\section*{Surface temperature of a half-space under a given flux}

\subsection*{1. Premises and conventions}

A solid at rest fills the half-space $x\ge 0$. The coordinate $x$ points into the solid.

\begin{enumerate}
\item[(P1)] The temperature $T(x,t)$ is uniform in each plane parallel to the surface. The heat flux density along $+x$ obeys Fourier's law, $j=-k\,\partial_x T$.
\item[(P2)] The conductivity $k$, the mass density $\rho$ and the specific heat $c$ are positive constants. No phase change takes place.
\item[(P3)] At $t=0$ the solid has the uniform temperature $T_0$.
\item[(P4)] For $t>0$ a prescribed net flux density $q(t)$ crosses the surface, counted positive into the solid. On each bounded time interval $q$ is bounded, $|q|\le M$, and continuous apart from finitely many jumps. For $t<0$ we set $q=0$.
\item[(P5)] No heat is released inside the solid.
\end{enumerate}

Write $u=T-T_0$ for the temperature rise and $\theta(t)=u(0,t)$ for its surface value. Define the diffusivity $\kappa$ and the effusivity $e$ by
\begin{equation}\label{eq:defs}
\kappa=\frac{k}{\rho c},\qquad
e=\sqrt{k\rho c}=\rho c\sqrt{\kappa}=\frac{k}{\sqrt{\kappa}} .
\end{equation}
The letter $e$ is reserved for the effusivity; the exponential function is written $\exp$. Further, $y_+=\max(y,0)$, and complex roots are principal values.

The energy of a slice of thickness $dx$ changes by the difference of the fluxes through its faces and by the heat released in it. With a source $g(x,t)$ per unit volume and time, this balance reads $\rho c\,\partial_t u=-\partial_x j+g$. Insert Fourier's law:
\begin{equation}\label{eq:pde}
\partial_t u=\kappa\,\partial_x^2u+\frac{g}{\rho c},\qquad x>0,\ t>0 .
\end{equation}
By (P5) $g=0$; a bounded $g$ is carried along for use in Section~8. Premises (P3) and (P4) give
\begin{equation}\label{eq:bc}
u(x,0)=0,\qquad -k\lim_{x\to0^+}\partial_x u(x,t)=q(t),
\end{equation}
the second at every $t>0$ where $q$ is continuous.

A solution is a function $u$ that is continuous for $x\ge0$, $t\ge0$, satisfies \eqref{eq:bc}, and satisfies \eqref{eq:pde} with continuous derivatives away from the jump times of the sources. We require $u$ and $\partial_x u$ to be bounded on each bounded time interval.

\subsection*{2. Green's function}

\paragraph{Whole line.} Let $K(x,\sigma)$ solve $\partial_\sigma K=\kappa\,\partial_x^2K$ for elapsed time $\sigma>0$, with $K(x,0)=\delta(x)$. Its Fourier transform $\hat K(\beta,\sigma)=\int K\exp(-i\beta x)\,dx$ obeys $\partial_\sigma\hat K=-\kappa\beta^2\hat K$ with $\hat K(\beta,0)=1$. Hence $\hat K=\exp(-\kappa\beta^2\sigma)$. To invert, complete the square:
\begin{equation}
-\kappa\sigma\beta^2+i\beta x
=-\kappa\sigma\Bigl(\beta-\frac{ix}{2\kappa\sigma}\Bigr)^2-\frac{x^2}{4\kappa\sigma}.
\end{equation}
The integrand is entire and decays at both ends of every horizontal strip, so Cauchy's theorem permits the shift of $\beta$. The remaining Gaussian integral equals $\sqrt{\pi/(\kappa\sigma)}$, and
\begin{equation}\label{eq:K}
K(x,\sigma)=\frac1{2\pi}\int_{-\infty}^{\infty}\hat K\exp(i\beta x)\,d\beta
=\frac{1}{\sqrt{4\pi\kappa\sigma}}\exp\Bigl(-\frac{x^2}{4\kappa\sigma}\Bigr).
\end{equation}
$K$ is even in $x$, has unit integral because $\hat K(0,\sigma)=1$, and has variance $2\kappa\sigma$.

\paragraph{Half-line.} The boundary data fix $\partial_xu$ and leave $u(0,t)$ unknown. We therefore construct a kernel with zero normal derivative, which removes the unknown value from Green's identity. Add to a source at $x'$ an image of the same sign at $-x'$:
\begin{equation}\label{eq:G}
G(x,x',\sigma)=K(x-x',\sigma)+K(x+x',\sigma).
\end{equation}
Four properties follow.

\begin{enumerate}
\item[(a)] $G$ is symmetric in $x$ and $x'$, since $K$ is even. It obeys $\partial_\sigma G=\kappa\,\partial_x^2G=\kappa\,\partial_{x'}^2G$, since each term does.
\item[(b)] $G$ is even in $x'$, so $\partial_{x'}G=0$ at $x'=0$.
\item[(c)] $\int_0^\infty G\,dx'=1$, since the two terms together cover the whole line once.
\item[(d)] For bounded continuous $f$, $\int_0^\infty G(x,x',\sigma)f(x')\,dx'\to f(x)$ as $\sigma\to0^+$. Indeed $G$ is positive, has unit weight by (c), and its weight outside any neighbourhood of $x$ tends to zero.
\end{enumerate}

For a source on the surface the two terms of \eqref{eq:G} coincide. With $\rho c\sqrt\kappa=e$,
\begin{equation}\label{eq:G0}
\frac{G(x,0,\sigma)}{\rho c}
=\frac{1}{e\sqrt{\pi\sigma}}\exp\Bigl(-\frac{x^2}{4\kappa\sigma}\Bigr).
\end{equation}

\subsection*{3. The Duhamel integral}

Let $u$ be a solution. Fix $x>0$ and $t>0$, and put $v(x',s)=G(x,x',t-s)$ for $0<s<t$. By (a), $\partial_sv=-\kappa\,\partial_{x'}^2v$. Multiply this by $u(x',s)$, multiply \eqref{eq:pde} by $v$, and add:
\begin{equation}\label{eq:green}
\partial_s(uv)=\kappa\,\partial_{x'}\bigl(v\,\partial_{x'}u-u\,\partial_{x'}v\bigr)+\frac{vg}{\rho c}.
\end{equation}
Integrate over $0<x'<\infty$. The bracket vanishes at infinity, because $u$ and $\partial_{x'}u$ are bounded and $v$ is a sum of Gaussians. At $x'=0$ its second term vanishes by (b), and its first term is $-vq/k$ by \eqref{eq:bc}. The lower limit enters with a minus sign, and $\kappa/k=1/(\rho c)$. Thus
\begin{equation}
\frac{d}{ds}\int_0^\infty uv\,dx'
=\frac{G(x,0,t-s)\,q(s)}{\rho c}+\frac1{\rho c}\int_0^\infty vg\,dx' .
\end{equation}
Now integrate over $s$ from $0$ to $t-\varepsilon$ and let $\varepsilon\to0^+$. On the left, the lower limit gives zero by the initial condition. The upper limit gives $u(x,t)$ by (d) and the continuity of $u$. Therefore
\begin{equation}\label{eq:rep}
\begin{split}
u(x,t)={}&\frac1{\rho c}\int_0^t G(x,0,t-s)\,q(s)\,ds\\
&+\frac1{\rho c}\int_0^t\!\int_0^\infty G(x,x',t-s)\,g(x',s)\,dx'\,ds .
\end{split}
\end{equation}
Set $g=0$ and insert \eqref{eq:G0}:
\begin{equation}\label{eq:field}
u(x,t)=\frac1{e\sqrt\pi}\int_0^t\frac{q(s)}{\sqrt{t-s}}
\exp\Bigl(-\frac{x^2}{4\kappa(t-s)}\Bigr)\,ds .
\end{equation}
The integrand is bounded in modulus by the integrable function $M/\sqrt{t-s}$. Dominated convergence allows $x\to0^+$ under the integral sign, which gives the Duhamel integral for the surface temperature:
\begin{equation}\label{eq:duhamel}
\boxed{\;\theta(t)=T(0,t)-T_0=\frac1{e\sqrt\pi}\int_0^t\frac{q(s)}{\sqrt{t-s}}\,ds\;}
\end{equation}
Its range of validity is (P1)--(P5). The energy $q(s)\,ds$ supplied per unit area at time $s$ contributes $q(s)\,ds/(e\sqrt{\pi(t-s)})$ at each later time $t$. The three material constants enter through the single combination $e$, so two solids of equal effusivity have the same surface temperature under the same flux.

\subsection*{4. Verification and general consequences}

Section~3 shows that every solution equals \eqref{eq:field}, which proves uniqueness. For existence we show that \eqref{eq:field} is a solution.

\paragraph{Differential equation.} For $x>0$ the kernel \eqref{eq:G0} and all its derivatives tend to zero as $\sigma\to0^+$. Differentiation of \eqref{eq:field} with respect to $t$ therefore produces no term from the upper limit, and derivatives may be taken under the integral. By (a), $\partial_tu=\kappa\,\partial_x^2u$.

\paragraph{Initial condition.} Since $t-s\le t$, the exponential in \eqref{eq:field} is at most $\exp(-\xi^2)$, where
\begin{equation}
\xi=\frac{x}{2\sqrt{\kappa t}} .
\end{equation}
With $\int_0^t(t-s)^{-1/2}ds=2\sqrt t$ this gives
\begin{equation}\label{eq:ubound}
|u(x,t)|\le\frac{2M}{e}\sqrt{\frac t\pi}\,\exp(-\xi^2).
\end{equation}
So $u$ is bounded, tends to zero uniformly as $t\to0^+$, and tends to zero as $x\to\infty$. Continuity for $t>0$ follows by dominated convergence in the variable $\sigma=t-s$.

\paragraph{Boundary condition.} Differentiate \eqref{eq:field} with respect to $x$ and use $k/e=\sqrt\kappa$:
\begin{equation}
j(x,t)=\frac{x}{2\sqrt{\pi\kappa}}\int_0^t\frac{q(s)}{(t-s)^{3/2}}
\exp\Bigl(-\frac{x^2}{4\kappa(t-s)}\Bigr)\,ds .
\end{equation}
Substitute $\eta=x/(2\sqrt{\kappa(t-s)})$, for which $d\eta=x\,ds/(4\sqrt\kappa\,(t-s)^{3/2})$. The limits become $\xi$ and $\infty$:
\begin{equation}\label{eq:flux}
j(x,t)=\frac2{\sqrt\pi}\int_\xi^\infty
q\Bigl(t-\frac{x^2}{4\kappa\eta^2}\Bigr)\exp(-\eta^2)\,d\eta .
\end{equation}
Because $(2/\sqrt\pi)\int_0^\infty\exp(-\eta^2)\,d\eta=1$, we have $|j|\le M$, so $\partial_xu$ is bounded. As $x\to0^+$, the lower limit tends to zero and the argument of $q$ tends to $t$ from below. Dominated convergence gives $j\to q(t)$ wherever $q$ is continuous. This completes the proof of existence.

\paragraph{Energy.} Integrate the first term of \eqref{eq:rep} over $x$, using (a) and (c):
\begin{equation}\label{eq:energy}
\rho c\int_0^\infty u(x,t)\,dx=\int_0^tq(s)\,ds\equiv Q(t).
\end{equation}
The stored heat per unit area equals the heat supplied.

\paragraph{Heating.} Suppose $0\le q\le M$. The integrands of \eqref{eq:field} and \eqref{eq:flux} are then non-negative, and
\begin{equation}\label{eq:pos}
0\le u(x,t)\le\theta(t)\exp(-\xi^2),\qquad 0\le j(x,t)\le M .
\end{equation}
No interior plane is hotter than the surface, and the rise at depth $x$ is bounded by a Gaussian on the length scale $2\sqrt{\kappa t}$.

Suppose in addition that $q$ vanishes after a time $t_p$, and call $\Phi=Q(t_p)$ the absorbed fluence. For $t>t_p$ the factor $(t-s)^{-1/2}$ in \eqref{eq:duhamel} lies between its values at $s=0$ and $s=t_p$, so
\begin{equation}\label{eq:late}
\frac{\Phi}{e\sqrt{\pi t}}\le\theta(t)\le\frac{\Phi}{e\sqrt{\pi(t-t_p)}} .
\end{equation}
The ratio of the bounds tends to one. Hence $\theta\sim\Phi/(e\sqrt{\pi t})$ as $t\to\infty$, whatever the shape of the pulse.

\subsection*{5. Constant flux and pulses}

\paragraph{Constant flux.} For $q=q_0$ at $t>0$, the integral in \eqref{eq:duhamel} is $2q_0\sqrt t$:
\begin{equation}\label{eq:const}
\theta(t)=\frac{2q_0}{e}\sqrt{\frac t\pi}.
\end{equation}
Equation \eqref{eq:flux} reduces to $j=q_0\operatorname{erfc}\xi$, where $\operatorname{erfc}\xi=(2/\sqrt\pi)\int_\xi^\infty\exp(-\eta^2)\,d\eta$. Since $u$ vanishes at infinity, $u=k^{-1}\int_x^\infty j\,dx'$. One integration by parts gives the profile
\begin{equation}\label{eq:profile}
u(x,t)=\frac{2q_0\sqrt t}{e}\Bigl[\frac{\exp(-\xi^2)}{\sqrt\pi}-\xi\operatorname{erfc}\xi\Bigr],
\end{equation}
which returns \eqref{eq:const} at $\xi=0$.

\paragraph{Power law.} For $q=at^\nu$ with $\nu\ge0$, substitute $s=ty$. Euler's beta integral $\int_0^1y^\nu(1-y)^{-1/2}dy=\sqrt\pi\,\Gamma(\nu+1)/\Gamma(\nu+3/2)$ gives
\begin{equation}\label{eq:power}
\theta(t)=\frac ae\,\frac{\Gamma(\nu+1)}{\Gamma(\nu+3/2)}\,t^{\nu+1/2}.
\end{equation}
For the ramp, $\nu=1$, this is $\theta=4at^{3/2}/(3e\sqrt\pi)$.

\paragraph{Rectangular pulse.} Equation \eqref{eq:duhamel} is linear in $q$, and a delay of $q$ delays $\theta$ by the same time. A flux $q_0>0$ lasting from $0$ to $\tau$ is a step at $0$ minus a step at $\tau$. By \eqref{eq:const},
\begin{equation}\label{eq:rect}
\theta_R(t)=\frac{2q_0}{e\sqrt\pi}\Bigl[\sqrt t-\sqrt{(t-\tau)_+}\Bigr].
\end{equation}
This rises for $t<\tau$. It falls for $t>\tau$, where $t^{-1/2}<(t-\tau)^{-1/2}$. With $\Phi=q_0\tau$ the maximum is
\begin{equation}\label{eq:rectmax}
\theta_R^{\max}=\theta_R(\tau)=\frac{2\Phi}{e\sqrt{\pi\tau}} .
\end{equation}
At fixed fluence the peak rise scales as $\tau^{-1/2}$.

\paragraph{Triangular pulse.} Let the flux rise linearly to $q_0$ at $t=\tau$ and fall linearly to zero at $t=2\tau$. Its peak $q_0$, full width at half maximum $\tau$ and fluence $q_0\tau$ equal those of the rectangle. It is a sum of three ramps:
\begin{equation}\label{eq:triq}
q_\Delta(t)=\frac{q_0}{\tau}\bigl[t-2(t-\tau)_++(t-2\tau)_+\bigr].
\end{equation}
Apply \eqref{eq:power} to each:
\begin{equation}\label{eq:tri}
\theta_\Delta(t)=\frac{4q_0}{3e\sqrt\pi\,\tau}
\bigl[t^{3/2}-2(t-\tau)_+^{3/2}+(t-2\tau)_+^{3/2}\bigr].
\end{equation}
The derivative has the sign of $\sqrt t-2\sqrt{(t-\tau)_+}+\sqrt{(t-2\tau)_+}$. This is positive for $t\le\tau$, and negative for $t\ge2\tau$ because the square root is strictly concave. In between it changes sign once, where $t=4(t-\tau)$. The maximum therefore lies at $t=4\tau/3$, a time $\tau/3$ after the peak of the flux. There the bracket in \eqref{eq:tri} equals $2\tau^{3/2}/\sqrt3$, and
\begin{equation}\label{eq:trimax}
\theta_\Delta^{\max}=\frac{8\Phi}{3\sqrt3\,e\sqrt{\pi\tau}}
=\frac{4}{3\sqrt3}\,\theta_R^{\max}.
\end{equation}

\subsection*{6. Harmonic flux}

Let $q=q_0\cos\omega t$ for $t>0$, with $q_0>0$ and angular frequency $\omega>0$. Put $\sigma=t-s$ in \eqref{eq:duhamel} and write the integral over $(0,t)$ as the difference of integrals over $(0,\infty)$ and $(t,\infty)$:
\begin{equation}\label{eq:split}
\theta(t)=\frac{q_0}{e\sqrt\pi}\operatorname{Re}\bigl[\exp(i\omega t)J(0)-J(t)\bigr],
\end{equation}
\begin{equation}
J(t)=\int_t^\infty\frac{\exp[-i\omega(\sigma-t)]}{\sqrt\sigma}\,d\sigma .
\end{equation}
The integrand of $J$ is analytic for $\operatorname{Re}\sigma>0$ and decays in the lower half-plane. Turn the path onto the ray $\sigma=t-iy$, $y>0$. The large arc contributes nothing by Jordan's lemma. For $t=0$, a small arc around the origin contributes a term proportional to the square root of its radius, which vanishes in the limit. So
\begin{equation}\label{eq:J}
J(t)=-i\int_0^\infty\frac{\exp(-\omega y)}{\sqrt{t-iy}}\,dy .
\end{equation}
At $t=0$ use $(-iy)^{-1/2}=\exp(i\pi/4)\,y^{-1/2}$ and $\Gamma(1/2)=\sqrt\pi$:
\begin{equation}
J(0)=\sqrt{\frac\pi\omega}\,\exp(-i\pi/4).
\end{equation}
Insertion in \eqref{eq:split} gives
\begin{equation}\label{eq:harm}
\theta(t)=\frac{q_0}{e\sqrt\omega}\Bigl[\cos\Bigl(\omega t-\frac\pi4\Bigr)+r(t)\Bigr],
\qquad r(t)=-\sqrt{\frac\omega\pi}\operatorname{Re}J(t).
\end{equation}

\paragraph{The transient.} For $t>0$ the $y$-derivative of $(t-iy)^{-1/2}$ has modulus at most $1/(2t^{3/2})$. Hence $(t-iy)^{-1/2}$ differs from $t^{-1/2}$ by at most $y/(2t^{3/2})$. The constant $t^{-1/2}$ contributes the purely imaginary term $-i/(\omega\sqrt t)$ to \eqref{eq:J}. With $\int_0^\infty y\exp(-\omega y)\,dy=\omega^{-2}$, the rest obeys $|\operatorname{Re}J|\le1/(2\omega^2t^{3/2})$, so
\begin{equation}\label{eq:rbound}
|r(t)|\le\frac{1}{2\sqrt\pi\,(\omega t)^{3/2}} .
\end{equation}
As $\omega t\to\infty$ the surface temperature thus oscillates with amplitude $q_0/(e\sqrt\omega)$. It lags the flux by $\pi/4$, that is by $45^\circ$ or one eighth of a period, independently of frequency and material.

\paragraph{The periodic field.} The same amplitude and phase follow from the trial function $u=\operatorname{Re}[A\exp(i\omega t-\gamma x)]$. Equation \eqref{eq:pde} with $g=0$ requires $\kappa\gamma^2=i\omega$. Boundedness selects the root $\gamma=(1+i)/\mu$, with $\mu=\sqrt{2\kappa/\omega}$. The flux condition $k\gamma A=q_0$ gives $A=q_0\exp(-i\pi/4)/(e\sqrt\omega)$, so
\begin{equation}
u_{\rm per}(x,t)=\frac{q_0}{e\sqrt\omega}\exp\Bigl(-\frac x\mu\Bigr)
\cos\Bigl(\omega t-\frac x\mu-\frac\pi4\Bigr).
\end{equation}
At $x=0$ this is the periodic part of \eqref{eq:harm}.

\subsection*{7. Abel inversion}

Read as an equation for $q$, \eqref{eq:duhamel} is Abel's integral equation. For locally integrable $f$ define
\begin{equation}
(\mathcal Af)(t)=\frac1{\sqrt\pi}\int_0^t\frac{f(s)}{\sqrt{t-s}}\,ds,
\end{equation}
so that $e\theta=\mathcal Aq$. Apply $\mathcal A$ twice and exchange the order of integration over the triangle $0<s<t'<t$:
\begin{equation}
(\mathcal A^2f)(t)=\frac1\pi\int_0^tf(s)
\Bigl[\int_s^t\frac{dt'}{\sqrt{(t-t')(t'-s)}}\Bigr]ds .
\end{equation}
The substitution $t'=s+(t-s)\sin^2\varphi$ turns the inner integral into $\int_0^{\pi/2}2\,d\varphi=\pi$. The same computation with $|f|$ gives a finite result, so Fubini's theorem justifies the exchange. Therefore
\begin{equation}\label{eq:A2}
(\mathcal A^2f)(t)=\int_0^tf(s)\,ds .
\end{equation}
Applying $\mathcal A$ to $e\theta=\mathcal Aq$ now gives $Q=e\mathcal A\theta$, with $Q$ from \eqref{eq:energy}. Differentiate at any time where $q$ is continuous:
\begin{equation}\label{eq:abel}
\boxed{\;q(t)=\frac e{\sqrt\pi}\,\frac d{dt}\int_0^t\frac{T(0,s)-T_0}{\sqrt{t-s}}\,ds\;}
\end{equation}
The surface temperature up to time $t$ thus determines the flux up to time $t$, apart from its values at the jumps.

Suppose further that $\theta$ is absolutely continuous, with derivative $\dot\theta$. Since $\theta(0)=0$, \eqref{eq:A2} gives $\theta=\mathcal A^2\dot\theta$. Then $Q=e\mathcal A^3\dot\theta=e\mathcal A^2(\mathcal A\dot\theta)$ is the time integral of $e\mathcal A\dot\theta$, and for almost every $t$
\begin{equation}\label{eq:abel2}
q(t)=\frac e{\sqrt\pi}\int_0^t\frac{\dot\theta(s)}{\sqrt{t-s}}\,ds .
\end{equation}
For \eqref{eq:const}, $\dot\theta=q_0/(e\sqrt{\pi s})$, and the integral $\pi$ found above returns $q=q_0$. For the rectangular pulse \eqref{eq:rect}, the delayed term adds $-q_0$ at $t>\tau$. The recovered flux is then zero, although $\theta_R$ is still positive.

\paragraph{Sampled temperatures.} Let $\theta_m$ be given at $t_m=mh$, with time step $h$ and $\theta_0=0$. Interpolate linearly, so that $\dot\theta=(\theta_m-\theta_{m-1})/h$ between $t_{m-1}$ and $t_m$. The integral of $(t_n-s)^{-1/2}$ over that interval is $2\sqrt h\,w_{n-m}$, where $w_p=\sqrt{p+1}-\sqrt p$. By \eqref{eq:abel2} the flux belonging to the interpolant is, at $t_n$,
\begin{equation}\label{eq:disc}
q_n=\frac{2e}{\sqrt{\pi h}}\sum_{m=1}^n(\theta_m-\theta_{m-1})\,w_{n-m}.
\end{equation}
In this sum $\theta_n$ has the coefficient $w_0=1$. For $1\le m<n$, $\theta_m$ has the coefficient $w_{n-m}-w_{n-m-1}$, which is negative because $w_p$ decreases. The moduli of the coefficients telescope to $2-w_{n-1}<2$. Errors of at most $\delta>0$ in the samples $\theta_1,\dots,\theta_n$ therefore change $q_n$ by
\begin{equation}\label{eq:noise}
|\Delta q_n|<\frac{4e\,\delta}{\sqrt{\pi h}} .
\end{equation}
An error $\delta$ in the last sample by itself produces half this bound. The sensitivity to temperature errors thus grows as $h^{-1/2}$ when the step is refined.

\subsection*{8. Finite absorption depth and finite thickness}

Take $0\le q\le M$. We relax the surface source and the infinite depth, one at a time, and bound the change of the surface temperature.

\paragraph{Absorption depth.} Let the surface be insulated, and let the same power be released in the volume as $g=q(t)\exp(-x/\ell)/\ell$. Call the resulting surface rise $\theta_\ell$. Evaluate the second term of \eqref{eq:rep} at $x=0$. By the symmetry (a), its time integral reproduces the field \eqref{eq:field} of the surface source at depth $x'$:
\begin{equation}\label{eq:recip}
\theta_\ell(t)=\int_0^\infty u(x',t)\,\frac{\exp(-x'/\ell)}{\ell}\,dx' .
\end{equation}
By \eqref{eq:pos}, the difference $\theta-u(x',t)=k^{-1}\int_0^{x'}j\,dx$ lies between $0$ and $Mx'/k$. The weight in \eqref{eq:recip} has unit integral and mean depth $\ell$. Hence
\begin{equation}\label{eq:depth}
0\le\theta(t)-\theta_\ell(t)\le\frac{M\ell}{k}.
\end{equation}

\paragraph{Thickness.} Let the solid be a slab $0\le x\le L$ with an insulated back face and the flux $q$ at the front. With $u$ from \eqref{eq:field}, form the image sum
\begin{equation}
u_L(x,t)=\sum_{n=-\infty}^{\infty}u(|x-2nL|,t).
\end{equation}
The Gaussian factor makes the sum and its derivatives converge. Each term solves the diffusion equation inside the slab and vanishes at $t=0$. The sum is even about $x=L$, so no flux crosses the back face. The terms with $n\ne0$ together are even about $x=0$ and carry no flux there, while the term $n=0$ supplies $q$. The surface rise of the slab is therefore $\theta_L=\theta+2\sum_{n\ge1}u(2nL,t)$. Use \eqref{eq:pos} and $n^2\ge n$, and sum the geometric series:
\begin{equation}\label{eq:slab}
0\le\theta_L(t)-\theta(t)\le\frac{2\,\theta(t)}{\exp[L^2/(\kappa t)]-1}.
\end{equation}
The relative change is at most $\epsilon$ up to time $t$ if $L\ge\sqrt{\kappa t\ln(1+2/\epsilon)}$.

\subsection*{9. Illustration: a laser pulse on a silicon wafer}

A wafer of thickness 0.5 mm starts at $T_0=$ 300 K. It absorbs a laterally uniform laser pulse of fluence $\Phi=$ 80 mJ/cm$^2$ and width $\tau=$ 10 ns, and exchanges no other heat.

For $k$ we take the compiled value for silicon, 130 W/(m\,K) (Ioffe Institute; temperature not stated), held constant according to (P2). The model is completed by three assumed parameters: a heat capacity per volume $\rho c=$ 2 J/(cm$^3$\,K), an absorption depth $\ell=$ 10 nm, and a melting temperature $T_m=$ 1700 K. All results below are those of this model.

Equation \eqref{eq:defs} gives $\kappa=$ 0.650 cm$^2$/s and $e=$ 16.1 kW\,s$^{1/2}$/(m$^2$\,K). The diffusion length is $\sqrt{\kappa\tau}=$ 806 nm, and the peak flux is $q_0=\Phi/\tau=$ 8 MW/cm$^2$.

For the rectangular pulse, \eqref{eq:rectmax} gives a peak rise of 560 K at the end of the pulse. For the triangular pulse, \eqref{eq:trimax} gives 431 K, reached at $t=$ 13.3 ns.

Equations \eqref{eq:rect} and \eqref{eq:tri} give the whole course of the surface rise, plotted here for both pulses at the same fluence $\Phi=$ 80 mJ/cm$^2$ and width $\tau=$ 10 ns. The rectangle produces a sharp peak at $t=\tau$, where its flux stops, while the triangle produces a lower, rounded maximum at $t=4\tau/3$, when its flux is already falling. After the pulses the two curves draw together, since by \eqref{eq:late} both approach $\Phi/(e\sqrt{\pi t})$.

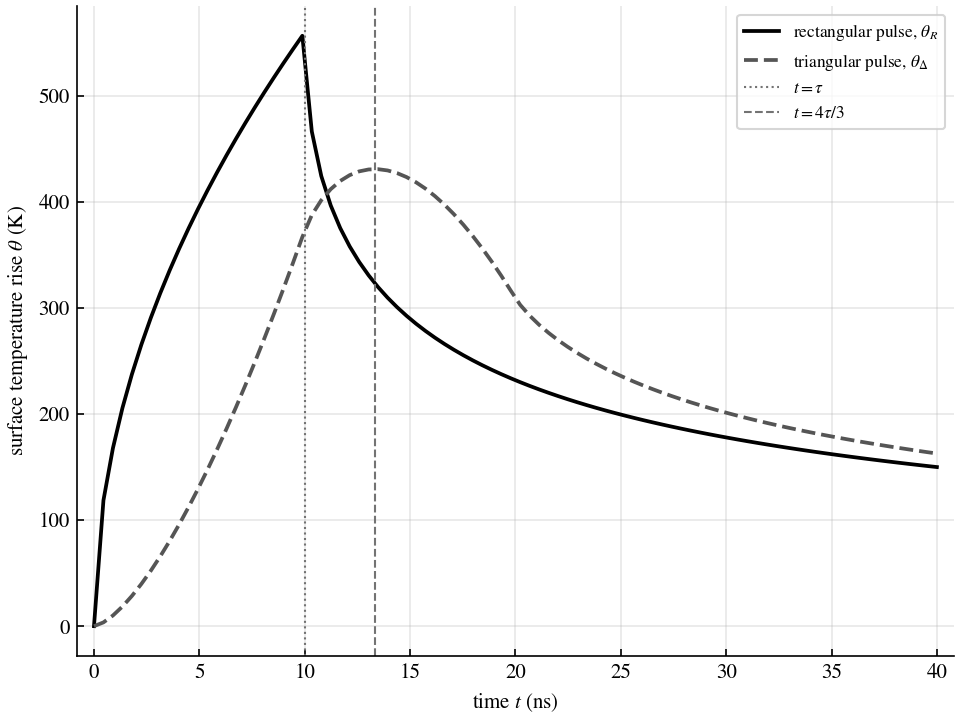

The table lists $\theta_R$ from \eqref{eq:rect}, $\theta_\Delta$ from \eqref{eq:tri} and the flux $q_\Delta$ from \eqref{eq:triq}. The last column is the flux recovered by \eqref{eq:disc} from samples of $\theta_\Delta$ with step $h=$ 1 ns.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ns) & $\theta_R$ (K) & $\theta_\Delta$ (K) & $q_\Delta$ (MW/cm$^2$) & $q_n$ (MW/cm$^2$)\\
\hline
5.0 & 396 & 132 & 4.00 & 3.95\\
10 & 560 & 373 & 8.00 & 7.97\\
13 & 332 & 431 & 5.60 & 5.69\\
20 & 232 & 309 & 0 & 0.04\\
30 & 178 & 201 & 0 & -0.01\\
\hline
\end{tabular}
\end{center}

At the listed times the recovered flux differs from $q_\Delta$ by less than $q_0/50$. By \eqref{eq:noise}, sample errors of at most 1 K would change it by less than 0.115 MW/cm$^2$.

By \eqref{eq:depth} with $M=q_0$, the assumed absorption depth lowers the surface temperature by at most 6.15 K, which is 1.1\,\% of the rectangular peak rise. By \eqref{eq:slab}, the back face changes $\theta$ by a fraction of at most 0.001 up to $t=$ 30 ns for any thickness above 3.85 $\mu$m. The wafer exceeds this thickness.

By \eqref{eq:pos} the highest temperature in the half-space is the surface peak: 860 K for the rectangle and 731 K for the triangle. Both lie below the assumed $T_m$, as (P2) requires. Setting $\theta_R^{\max}=T_m-T_0$ in \eqref{eq:rectmax} gives the absorbed fluence at which the surface reaches $T_m$:
\begin{equation}
\Phi_m=\tfrac12\,e\sqrt{\pi\tau}\,(T_m-T_0).
\end{equation}
The model wafer stays below melting for absorbed fluences under 200 mJ/cm$^2$ with the rectangular pulse. By \eqref{eq:trimax} the limit for the triangular pulse is $3\sqrt3/4$ times as large, 260 mJ/cm$^2$.